**Symmetry selection rules for state multipoles: limits and scaling for N₂ leaving Ag(111)**

**1. Premises and conventions**

- One rotational level J of one parity. J is dimensionless (units of ħ). X = J(J+1), N = 2J+1.
- Multipole operators, K = 0 … 2J, Q = −K … K:
 T_KQ = Σ_mm′ (−1)^(J−m′) ⟨J m, J −m′ | K Q⟩ |Jm⟩⟨Jm′|, with Tr(T_KQ T_K′Q′⁺) = δ_KK′ δ_QQ′.
- State multipoles: t_KQ = ⟨T_KQ⁺⟩ = Tr(ρ T_KQ⁺), so ρ = Σ t_KQ T_KQ with Tr ρ = 1.
- Axes: x is the outward surface normal, y the direction of the incident tangential momentum, z = x × y the normal to the incidence plane. θ is the angle of incidence from the surface normal.
- The incident molecules are unpolarised, nuclear spin is traced out, and all outgoing directions are collected. The beam and the surface then fix the symmetry of ρ.
- The surface is an ideal fcc (111) termination. Swapping the first two cubic axes maps the lattice onto itself and keeps [111]. The plane containing [111] and the third cubic axis is therefore a mirror plane. Incidence in this plane is assumed until section 7.

**2. The rules**

Hermiticity. T_KQ⁺ = (−1)^Q T_K,−Q, hence

 t_KQ* = (−1)^Q t_K,−Q.

t_K0 is real, and each pair ±Q carries two real numbers. Rank K has one real parameter for Q = 0 and two for each Q from 1 to K, the level N² including K = 0.

Single mirror, z normal to it. The reflection is parity times a rotation by π about z. Parity acts on the level as a number of modulus 1 and cancels in ρ. The rotation multiplies T_KQ by (−1)^Q. Invariance gives

 t_KQ = 0 for odd Q.

For K = 1 only t₁₀ is left: orientation lies along the normal to the incidence plane.

Axial symmetry about z. A rotation by any angle φ multiplies T_KQ by exp(−iQφ), so only Q = 0 is left.

Added mirror containing the axis. Take its normal along y. The reflection is parity times a rotation by π about y, which sends T_KQ to (−1)^(K−Q) T_K,−Q. With Q = 0 this is (−1)^K T_K0, so odd K vanish.

Normal incidence on (111). With the quantisation axis turned to x, the threefold axis requires exp(−2πiq/3) = 1, so q is a multiple of 3. For K ≤ 2 this leaves q = 0, as full axial symmetry does. The mirror then removes K = 1. Alignment can be present; orientation cannot.

**3. Scaling of the parameter count with J**

Under the single mirror, rank K keeps 2⌊K/2⌋+1 real parameters. The sum over K = 0 … 2J for integer J is

 (J+1)² + J² = (N²+1)/2.

Counts including K = 0, which the trace fixes:

- Hermiticity alone: N²
- single mirror: (N²+1)/2
- axial: N
- axial with a mirror containing the axis: J+1 = (N+1)/2

Small J: at J = 0 all four counts are 1. Large J: the mirror keeps the fraction 1/2 + 1/(2N²), axial symmetry 1/N, and both together 1/(2N) + 1/(2N²).

For J = 8 the counts are 289, 145, 17 and 9.

**4. A model state and its dimensionless groups**

The rules say which multipoles vanish. Sizes need a model. Assume, within level J,

 ρ = exp(β J_z − γ J_x²) / Z, β ≥ 0, γ ≥ 0.

- β comes from tangential slip. A molecule of mass M and speed v = √(2E/M) is assumed to be driven towards the angular velocity Ω = g v sinθ / r about z. Here r is half the bond length and g a slip factor; g = 1 is rolling with the contact point at distance r. The weight is exp(ħΩJ_z/kT), with T the surface temperature.
- γ comes from an energy D J_x² that disfavours rotation about the surface normal: γ = D/kT.

Both terms are unchanged by the mirror z → −z. Their matrices are real in the |Jm⟩ basis, so this model also sets Im t₂₂ = 0, which the mirror alone does not require.

Dimensional analysis. E, M, r, kT, D and ħ span three dimensions and give three groups: E/kT, D/kT and ħ²/(Mr²kT). For two equal atoms the moment of inertia is Mr², and the rotational constant is B = ħ²/(2Mr²). Thus

 β = ħΩ/kT = g sinθ √(4BE)/kT, γ = D/kT.

β scales as E^(1/2) M^(−1/2) r^(−1) T^(−1), and γ as D T^(−1).

The thermal weight N exp(−BX/kT), without nuclear-spin factors and treated as continuous, peaks at J+½ = √(kT/2B). There

 β(J+½) = g sinθ √(2E/kT),

and B has dropped out.

**5. Limits in β and γ**

**Orientation at γ = 0.** Summing the geometric series gives

 ⟨J_z⟩ = J − 1/(e^β − 1) + N/(e^(Nβ) − 1).

- Nβ ≪ 1: ⟨J_z⟩ = βX/3 − (N⁴−1)β³/6! + … The relative correction is −2(N²+1)β²/5!.
- 1/N ≪ β ≪ 1: ⟨J_z⟩ = J + ½ − 1/β − β/12 + …
- β ≫ 1: ⟨J_z⟩ = J − e^(−β) + …

The first law meets saturation, ⟨J_z⟩ = J, at

 β_c = 3/(J+1).

The plot below shows ⟨J_z⟩ against β for J = 8 and γ = 0, with the weak-slip law and the saturated value. The full sum follows the law at small β, bends away from it around β_c and approaches J from below. At β_c itself, where the two limits cross, it gives ⟨J_z⟩ = 5.53.

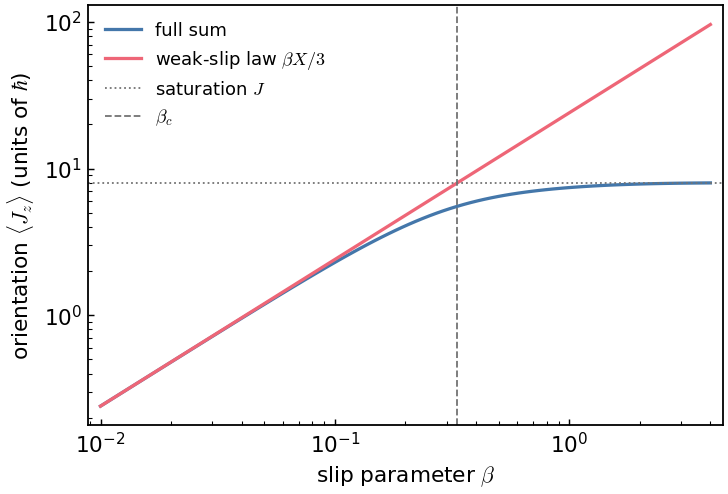

With T₁₀ = J_z √(3/(XN)), the weak-slip multipole is t₁₀ = β √(X/(3N)), which grows as J^(1/2) at large J and fixed β, as long as Nβ ≪ 1. The saturated value is √(3J/((J+1)N)) = √(3/(2J)) (1 − 3/(4J) + …), which falls as J^(−1/2).

**Alignment, both parameters weak.** Let A = ⟨3J_z² − X⟩. Expand the weight to the orders needed:

 1 + βJ_z − γJ_x² + β²J_z²/2.

Let ⟨…⟩₀ be the average over the unpolarised level. Then ⟨3J_z² − X⟩₀ = 0 and

 V = ⟨(3J_z² − X)J_z²⟩₀ = X(2J−1)(2J+3)/15.

Since J_x² + J_y² + J_z² = X, and x and y are equivalent in this average, replacing the last J_z² by J_x² gives −V/2. Therefore

 A = (β² + γ)V/2, ⟨J_x² − J_y²⟩ = −γV/2.

The β² term is axial about z and does not enter the second average. Orientation is of first order in β, its alignment of second order.

**Alignment at γ = 0, β ≫ 1:**

 A = J(2J−1) − 3(2J−1)e^(−β) + … (J ≥ 1).

The weak law meets the saturated value at β²/2 = 15/((J+1)(2J+3)), which tends to β = √15/J at large J.

**Alignment at β = 0.** The state is axial about x and has mirrors containing x, so odd K vanish. Let S = ⟨3J_x² − X⟩.

- γJ² ≪ 1: S = −γV.
- 1/J² ≪ γ ≪ 1: the sum over m_x becomes a Gaussian integral, ⟨J_x²⟩ = 1/(2γ) and S = −X + 3/(2γ).
- γ ≫ 1: S = −X + 6e^(−γ) + …

The weak law meets −X at

 γ_c = 15/((2J−1)(2J+3)).

**Weak slip on a strongly aligned state.** For γ ≫ 1 and β√X ≪ γ, start from m_x = 0. J_z couples it to m_x = ±1, each with squared matrix element X/4. First-order mixing has the denominator γ, so

 ⟨J_z⟩ = 2β(X/2)/γ = βX/γ.

This law meets βX/3 at γ = 3.

**6. From axial symmetry to a single mirror: the angle of incidence**

With n₂ = √(5/((2J−1)XN(2J+3))),

 T₂₀ = n₂(3J_z² − X), T₂₂ = n₂(√6/2)J₊².

In the weak regime the ratio of the allowed alignment components is

 t₂₂/t₂₀ = −√(3/2) γ/(γ + β²).

- θ → 0: t₁₀ vanishes as sinθ. The ratio is −√(3/2)(1 − β²/γ + …). The limit −√(3/2) is the signature of alignment axial about x.
- β² ≫ γ: the ratio is −√(3/2)(γ/β²)(1 − γ/β² + …). Alignment becomes axial about z.

The two alignment sources are equal at β² = γ:

 sin²θ_c = D kT/(4g²BE).

If the right side exceeds 1, no angle reaches this crossover. Below that bound, sinθ_c grows as T^(1/2) and falls as E^(−1/2).

**7. Leaving the mirror plane: the crystal azimuth**

Turn the incidence plane by χ from the surface mirror plane. Let s = sinθ, and assume that ⟨**J**⟩ is a smooth function of the tangential momentum at fixed E. Write the tangential direction as s e^(iχ), and the surface-parallel part of ⟨**J**⟩ as a complex number W, with the real axis in the mirror plane.

The threefold axis allows s e^(iχ) and s² e^(−2iχ) up to second order. ⟨**J**⟩ is an axial vector, so the mirror makes both coefficients imaginary:

 W = i(a s e^(iχ) + b s² e^(−2iχ)), a and b real.

Multiplying by e^(−iχ) resolves W along y (real part) and z (imaginary part):

 ⟨J_y⟩ = b s² sin3χ, ⟨J_z⟩ = a s + b s² cos3χ.

The component along x is unchanged by the threefold rotation and odd under χ → −χ. Its lowest polynomial is s³ sin3χ.

The forbidden orientation is thus linear in small χ, with slope 3b s². At small s the tilt from z towards y, with κ = b/a, is

 tan τ = κ s sin3χ/(1 + κ s cos3χ).

To this order |t₁₁|/|t₁₀| = |tan τ|/√2. Both forbidden terms vanish at χ = 0 and at χ = π/3, where the incidence plane is again a mirror plane. The slip model of section 4 has b = 0.

**8. Numbers for the setting**

Given: M = 28 amu, E = 300 meV, θ = 45°, T = 300 K, J = 8.
Assumed: r = 0.55 Å, g = 0.2, D = 0.2 meV.
The results belong to this model of N₂ on Ag(111); they are not measured properties of the pair.

Groups and scales:

- B = 0.247 meV
- β = 0.0941; β_c = 0.333
- γ = 0.00774; γ_c = 0.0526
- thermal peak at J+½ = 7.24, where β(J+½) = 0.681

Both parameters lie below their crossovers. Even at grazing incidence, sinθ = 1, β would be 0.133, still below β_c. At the given θ and T, β reaches β_c at E = 3.76 eV.

At fixed β and γ, the J crossovers follow from β_c = β and γ_c = γ. Treated as continuous, they are J = 30.9 for orientation and J = 21.5 for alignment. Alignment leaves its weak regime first as J rises.

Weak-regime laws against the full exponential of the 17-dimensional matrix:

- ⟨J_z⟩: 2.26 (law), 2.31 (full)
- A: 11.4 (law), 10.9 (full)
- t₂₂/t₂₀: −0.571 (law), −0.526 (full)

The full state has t₁₀ = 0.114.

The alignment crossover is at θ_c = 41.4 degrees, below the given angle. Slip is therefore the larger source in the weak-regime law for A. The laws give, for four angles:

- θ = 10°: t₁₀ = 0.0275, t₂₂/t₂₀ = −1.15
- θ = 20°: t₁₀ = 0.0541, t₂₂/t₂₀ = −0.966
- θ = 45°: t₁₀ = 0.112, t₂₂/t₂₀ = −0.571
- θ = 70°: t₁₀ = 0.149, t₂₂/t₂₀ = −0.405

For the azimuth, assume κ = 0.3 and truncate W at second order. A given misalignment χ = 3° at θ = 45° tilts the surface-parallel orientation by 1.57 degrees from z and gives |t₁₁|/|t₁₀| = 0.0194 from that tilt.